Dear colleague,

The minimum noise factor of the intrinsic MOSFET has one frequency scale, $\omega_T=g_m/C_{gs}$, but a fixed source conductance adds crossovers.

**Model.** The gate admittance is $j\omega C_{gs}$ and $g_m$ is real and constant. Gate resistance, $C_{gd}$ and any gate conductance in the signal path are omitted. Device and source share the reference temperature $T$. The one-sided noise spectra are

$$S_d=4kT\gamma g_{d0},\qquad S_g=4kT\delta\,\frac{\omega^2C_{gs}^2}{5g_{d0}},$$

where $g_{d0}$ is the channel conductance at zero drain bias and $\alpha=g_m/g_{d0}$. Current $i_g$ enters the gate node and $i_d$ flows from drain to source. Their correlation coefficient $c=\overline{i_gi_d^*}/\sqrt{S_gS_d}=j\eta$ is imaginary, with $|\eta|<1$.

**Derivation.** For source admittance $G_s+jB_s$, put $B=B_s+\omega C_{gs}$. The input-referred noise current is $i_g+(G_s+jB)i_d/g_m$, with spectrum

$$S_g(1-\eta^2)+\frac{G_s^2S_d}{g_m^2}+\left(\frac{B\sqrt{S_d}}{g_m}+\eta\sqrt{S_g}\right)^2 .$$

Tuning $B_s$ removes the last square. Division by $4kTG_s$ gives $F-1=P+Q$, where

$$P=\frac{\gamma G_s}{\alpha g_m},\qquad Q=\frac{\alpha\delta(1-\eta^2)\omega^2C_{gs}^2}{5g_mG_s}.$$

Since $PQ$ is independent of $G_s$, the minimum $2\sqrt{PQ}$ lies at $P=Q$:

$$F_{\min}=1+\frac{2}{\sqrt5}\frac{\omega}{\omega_T}\sqrt{\gamma\delta(1-|c|^2)},$$

$$G_{\rm opt}=\alpha\omega C_{gs}\sqrt{\frac{\delta(1-\eta^2)}{5\gamma}}.$$

**Dimensions.** $kT$ cancels, leaving $\omega/\omega_T,\alpha,\gamma,\delta,\eta$ after source optimisation; the algebra also removes $\alpha$. In $\omega,\gamma,\delta$ the excess $F_{\min}-1$ is a pure power law, without crossover. Its correlation factor is

$$\sqrt{1-\eta^2}\simeq\begin{cases}1-\eta^2/2,&|\eta|\ll1\\ \sqrt{2\epsilon}\,(1-\epsilon/4),&\epsilon=1-|\eta|\ll1.\end{cases}$$

The leading forms meet at $|\eta|=1/2$.

**Fixed source.** Hold $G_s$ and $g_m$, retune $B_s$, and let $r=G_s/G_{\rm opt}$ at the operating point. Then $P/Q=r^2$. Varying one parameter at a time gives:

| Parameter | Small side, $F-1$ | Large side, $F-1$ | Crossover |
|---|---|---|---|
| $\omega$ | $P[1+(\omega/\omega_\times)^2]$ | $Q[1+(\omega_\times/\omega)^2]$ | $\omega_\times=r\omega_0$ |
| $\delta$ | $P(1+\delta/\delta_\times)$ | $Q(1+\delta_\times/\delta)$ | $\delta_\times=r^2\delta_0$ |
| $\gamma$ | $Q(1+\gamma/\gamma_\times)$ | $P(1+\gamma_\times/\gamma)$ | $\gamma_\times=\gamma_0/r^2$ |
| $\alpha$ | $P[1+(\alpha/\alpha_\times)^2]$ | $Q[1+(\alpha_\times/\alpha)^2]$ | $\alpha_\times=r\alpha_0$ |

Subscript 0 marks the operating point.

**Numbers.** Take a square-law NMOS in saturation with $L=$ 350 nm, at 1.575 GHz. With oxide capacitance $C'_{ox}$ per area and width $W$, $g_m=g_{d0}=\mu C'_{ox}WV_{ov}/L$ and $C_{gs}=2WLC'_{ox}/3$. Hence $\alpha=1$ and

$$\omega_T=\frac{3\mu V_{ov}}{2L^2}.$$

At fixed $\mu,V_{ov},\gamma,\delta,\eta$, the excess scales as $\omega L^2$ and is independent of $W$.

Assumed parameters are $\mu=$ 400 cm²/(V s), overdrive $V_{ov}=$ 0.2 V, $\gamma=$ 0.67, $\delta=$ 1.33, $|\eta|=$ 0.4, $C_{gs}=$ 0.3 pF and $1/G_s=$ 500 Ω. The model gives:

- $\omega_T/2\pi=$ 15.6 GHz
- $F_{\min}=$ 1.078, or 0.327 dB
- $1/G_{\rm opt}=$ 583 Ω
- $F=$ 1.079 at the fixed source
- Crossovers: $\omega_\times/2\pi=$ 1.84 GHz, $\delta_\times=$ 1.81, $\gamma_\times=$ 0.492, $\alpha_\times=$ 1.17

For this fixed source, $P>Q$ even at $\eta=0$, so varying $\eta$ alone produces no crossover.

Compared with the optimised excess $F_{\min}-1$, for which $G_s$ follows $G_{\rm opt}$ at each frequency, the excess $F-1$ at fixed $1/G_s=$ 500 Ω is higher everywhere except at $\omega_\times/2\pi=$ 1.84 GHz, where the two curves touch. Both are plotted against frequency with $B_s$ retuned and $\gamma=$ 0.67, $\delta=$ 1.33, $|\eta|=$ 0.4, $C_{gs}=$ 0.3 pF and $g_m$ held fixed. The fixed-source curve passes from the constant $P$ to the quadratic rise of $Q$, while the optimised one stays a straight line.

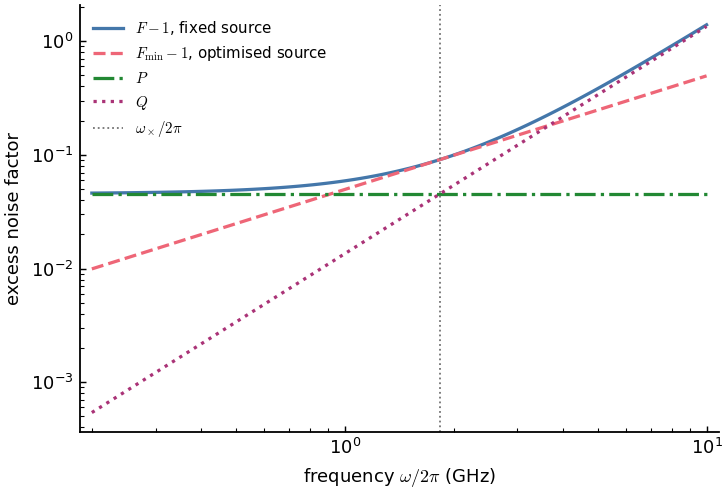

